\section*{Penumbra and run-out of a shadow printer}

A shadow printer projects each mask edge onto the wafer along straight rays from a source of finite size. Two source points and one mask edge give both geometric errors in closed form: the difference of the two shadow positions is the penumbra, and their mean is the run-out position. The results are
\begin{equation}
p=\frac{g s}{D},\qquad
\Delta=\frac{g r}{D},\qquad
\delta\Delta=\frac{r\,\delta g}{D}.
\label{eq:result}
\end{equation}
Here $s$ is the source diameter, $D$ the distance from source to mask, $g$ the gap from mask to wafer, and $r$ the distance of the feature from the optical axis. The penumbra $p$ is the full width of the geometric blur, $\Delta$ is the outward shift, and $\delta\Delta$ is the overlay error between two layers whose gaps differ by $\delta g$.

\subsection*{Premises and sign convention}

\begin{itemize}
\item Source, mask and wafer are flat and parallel. The mask has zero thickness.
\item Light travels in straight lines. Wave propagation enters in a separate section below.
\item Source points are mutually incoherent, so their irradiances add.
\item Without the mask, each source point gives a constant irradiance over the part of the wafer considered.
\item The source is centred on the axis, and nothing lies between source and mask.
\end{itemize}

All lateral coordinates are measured from the axis along one line: $u$ in the source plane, $\xi$ in the mask plane and $x$ on the wafer. Outward means towards larger $x$ for a feature at $r>0$. The mask edge at $\xi=r$ is clear on the side $\xi<r$ and opaque on the side $\xi>r$.

\subsection*{The smallest model: two points and one edge}

A ray from the source point $u$ through the edge has slope $(r-u)/D$. It continues over the gap $g$ and reaches the wafer at
\begin{equation}
x_e(u)=r+\frac{g}{D}(r-u)=Mr-\frac{g}{D}u,
\qquad M=1+\frac{g}{D}.
\label{eq:edge}
\end{equation}
The minus sign states that a source point displaced outward throws its shadow inward.

Now let the source consist of its two extreme points, $u=+s/2$ and $u=-s/2$, each giving half of the open-field irradiance $E_0$. Their shadow edges are
\begin{equation}
x_+=Mr-\frac{gs}{2D},\qquad x_-=Mr+\frac{gs}{2D}.
\label{eq:two}
\end{equation}
The difference and the mean separate the two effects:
\begin{equation}
x_--x_+=\frac{gs}{D}=p,\qquad
\frac{x_-+x_+}{2}-r=\frac{gr}{D}=\Delta.
\label{eq:split}
\end{equation}
The irradiance has three levels. Both points are visible for $x<x_+$, one is visible for $x_+<x<x_-$, and neither is visible for $x>x_-$:
\begin{equation}
\frac{E(x)}{E_0}=
\begin{cases}
1, & x<x_+,\\
1/2, & x_+<x<x_-,\\
0, & x>x_-.
\end{cases}
\label{eq:steps}
\end{equation}
The penumbra is the plateau at one half. Its width does not depend on $r$, while the shift of its centre does not depend on $s$. The ratio $\Delta/p=r/s$ is independent of both $g$ and $D$.

\subsection*{Numbers for a mercury-lamp aligner}

The model aligner has a full source angle $\theta=2^\circ$, seen from the mask point on the axis, and a gap of 20 $\mu$m. The source distance is an assumed $D=500$ mm. For a flat source,
\begin{equation}
s=2D\tan\frac{\theta}{2},\qquad
p=2g\tan\frac{\theta}{2}.
\label{eq:angle}
\end{equation}
This gives $s=17.5$ mm and $p=0.698$ $\mu$m. The assumed distance cancels from $p$ once the angle is fixed, but it remains in the run-out.

The table lists the displacement $x-r$ of each shadow edge on the axis and at two assumed radii, 25 mm and 50 mm. All displacements are in micrometres.

\begin{center}
\begin{tabular}{lcccc}
\hline
$r$ & $x_+-r$ & $x_--r$ & mean, $\Delta$ & difference, $p$\\
\hline
0 & $-0.349$ & 0.349 & 0 & 0.698\\
25 mm & 0.651 & 1.35 & 1 & 0.698\\
50 mm & 1.65 & 2.35 & 2 & 0.698\\
\hline
\end{tabular}
\end{center}

The last column is constant, and the mean grows in proportion to $r$. At the outer radius the run-out exceeds the penumbra by the factor $r/s=2.86$.

\subsection*{From run-out to overlay error}

Run-out is a magnification by $M$ about the axis. If two layers are printed with the same gap and the same $D$, their magnifications agree and the run-out cancels between them. If the second layer is printed with the gap $g+\delta g$, the centre of its penumbra is displaced relative to the first by
\begin{equation}
\delta\Delta=\frac{(g+\delta g)r}{D}-\frac{gr}{D}=\frac{r\,\delta g}{D}.
\label{eq:overlay}
\end{equation}
No expansion in $\delta g$ was made, because the shift is linear in the gap. The premises are that the layers coincide on the axis, that the gap is uniform in each exposure, and that mask and wafer keep their dimensions.

For an assumed gap change of 2 $\mu$m, the error at $r=50$ mm is 0.200 $\mu$m. Conversely, an overlay allowance $\epsilon$ at radius $r$ limits the gap change to
\begin{equation}
|\delta g|\le\frac{D\epsilon}{r}.
\label{eq:tolerance}
\end{equation}
An assumed allowance of 0.1 $\mu$m at the same radius permits a gap change of 1 $\mu$m.

A lateral realignment does not reduce the largest error on a symmetric field. At $+r$ and $-r$ the errors are $+\delta\Delta$ and $-\delta\Delta$. After a translation $t$ of the second layer they become $\delta\Delta+t$ and $-\delta\Delta+t$, and the larger magnitude is $|\delta\Delta|+|t|$. Its minimum lies at $t=0$.

\subsection*{Feature position and feature width}

A printed edge need not lie at the centre of the penumbra, so position and width have to be kept apart. Take a clear opening of width $w$ centred at $r$, and let the resist switch where $E=\tau E_0$, with $0<\tau<1$. Assume $Mw>p$, so that a fully lit zone remains between the two penumbras.

In the two-point model, a threshold $\tau<1/2$ includes both plateaus in the printed opening, and $\tau>1/2$ excludes both. With $\sigma=+1$ in the first case and $\sigma=-1$ in the second, the printed edges are
\begin{equation}
x_R=M\left(r+\frac{w}{2}\right)+\frac{\sigma p}{2},\qquad
x_L=M\left(r-\frac{w}{2}\right)-\frac{\sigma p}{2}.
\label{eq:opening}
\end{equation}
Hence
\begin{equation}
\frac{x_R+x_L}{2}=Mr,\qquad
x_R-x_L=Mw+\sigma p.
\label{eq:cdcentre}
\end{equation}
The penumbra changes the width and cancels from the centre. The overlay error in (\ref{eq:overlay}) is therefore the error of the feature centre. A gap change also alters the width, by $(w+\sigma s)\,\delta g/D$.

For an assumed opening of 10 $\mu$m, the printed width is 10.7 $\mu$m for $\tau<1/2$ and 9.30 $\mu$m for $\tau>1/2$. With the gap change used above, the first width grows by 0.0699 $\mu$m.

\subsection*{Comparison with a general source}

Let $b(u)$ be the fraction of the source's light per unit length in $u$, normalised to $\int b\,du=1$. It is even in $u$ and extends from $-s/2$ to $s/2$. A source point contributes at $x$ if $x<x_e(u)$, which by (\ref{eq:edge}) means $u<(Mr-x)D/g$. Within the penumbra,
\begin{equation}
\frac{E(x)}{E_0}=\int_{-s/2}^{(Mr-x)D/g} b(u)\,du.
\label{eq:general}
\end{equation}
The irradiance starts to fall at $x_+$ and reaches zero at $x_-$, just as for the two extreme points. The full width is again $gs/D$. Since $b$ is even, $E=E_0/2$ at $x=Mr$, so the run-out is again $gr/D$. The distribution $b$ changes the shape between the two end points.

For a uniform strip, $b=1/s$ and the plateau becomes a straight ramp:
\begin{equation}
\frac{E(x)}{E_0}=\frac12-\frac{x-Mr}{p}.
\label{eq:strip}
\end{equation}
For a uniform disc of diameter $s$ and a straight mask edge perpendicular to $x$, $b$ is proportional to the length of the chord at $u$:
\begin{equation}
b(u)=\frac{8}{\pi s^2}\sqrt{\frac{s^2}{4}-u^2}.
\label{eq:chord}
\end{equation}
With $t=2(x-Mr)/p$ and $|t|\le1$, integration gives
\begin{equation}
\frac{E}{E_0}=\frac12-\frac1\pi\left(t\sqrt{1-t^2}+\arcsin t\right).
\label{eq:disc}
\end{equation}

The root-mean-square spread of the shadow edges about $Mr$ is $(g/D)\sqrt{\langle u^2\rangle}$, where the average is taken with the weight $b$. It distinguishes the three sources although their full widths agree.

All three irradiance profiles start to fall at the same position and reach zero at the same position, but between these ends the two points give a plateau, the strip a straight ramp and the disc a curve that is steepest at the centre. They are plotted against the displacement $x-r$ from the mask edge at $r=50$ mm, for $g=20$ $\mu$m, $D=500$ mm and $\theta=2^\circ$. The vertical line marks the run-out $\Delta$, about which each penumbra is centred.

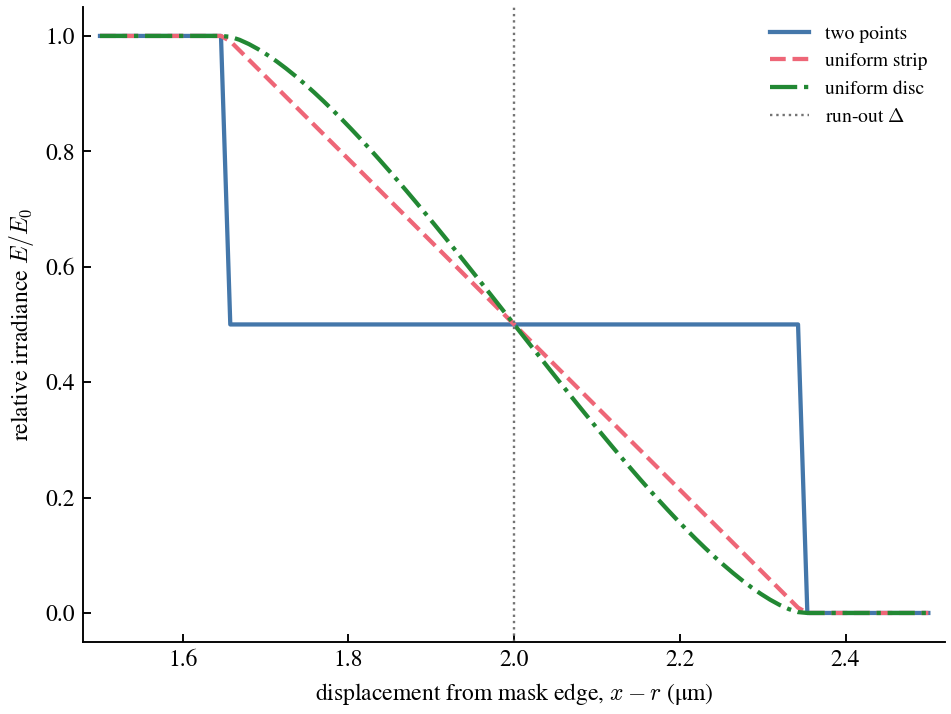

\begin{center}
\begin{tabular}{lccc}
\hline
Source & Full width ($\mu$m) & RMS spread & RMS spread ($\mu$m)\\
\hline
Two points & 0.698 & $p/2$ & 0.349\\
Uniform strip & 0.698 & $p/\sqrt{12}$ & 0.202\\
Uniform disc & 0.698 & $p/4$ & 0.175\\
\hline
\end{tabular}
\end{center}

\subsection*{What wave propagation changes}

The edge profile of a single source point also has a width from diffraction. Let the light have one wavelength $\lambda$, and replace the path lengths by their quadratic expansions about the axis. Apart from constant lengths, the path from $u$ through $\xi$ to $x$ is
\begin{equation}
\frac{(\xi-u)^2}{2D}+\frac{(x-\xi)^2}{2g}
=\frac{(x-u)^2}{2(D+g)}+\frac{D+g}{2Dg}(\xi-\xi_0)^2,
\label{eq:path}
\end{equation}
with $\xi_0=(Dx+gu)/(D+g)$. The first term on the right does not depend on $\xi$ and drops out of the irradiance. Integrating the wave over the clear side $\xi<r$ gives
\begin{equation}
\frac{E_u(x)}{E_{u,0}}=\frac12\left|\int_{-\infty}^{W}e^{i\pi q^2/2}\,dq\right|^2,
\qquad W=\frac{x_e(u)-x}{\ell},\qquad
\ell=\sqrt{\frac{\lambda gM}{2}},
\label{eq:fresnel}
\end{equation}
where $E_{u,0}$ is the irradiance from that point without the mask.

The source coordinate enters through $x_e(u)$ alone. Each source point therefore produces the same diffraction pattern, translated to its geometric shadow edge. At that edge $W=0$; the integral has half its open-field value, and the irradiance is one quarter of $E_{u,0}$. The translations span the width $p$, and their centre is $Mr$. Equation (\ref{eq:result}) thus keeps its meaning as the spread and the mean shift of these patterns.

Diffraction also contributes to the edge profile: for $s=0$ the penumbra vanishes, but the pattern in (\ref{eq:fresnel}) still varies over lengths proportional to $\ell$. For an edge on the axis and an assumed wavelength of 365 nm, $\ell=1.91$ $\mu$m, which is larger than $p=0.698$ $\mu$m. In this model $p$ is the contribution of the source size to the edge profile, not the complete edge width.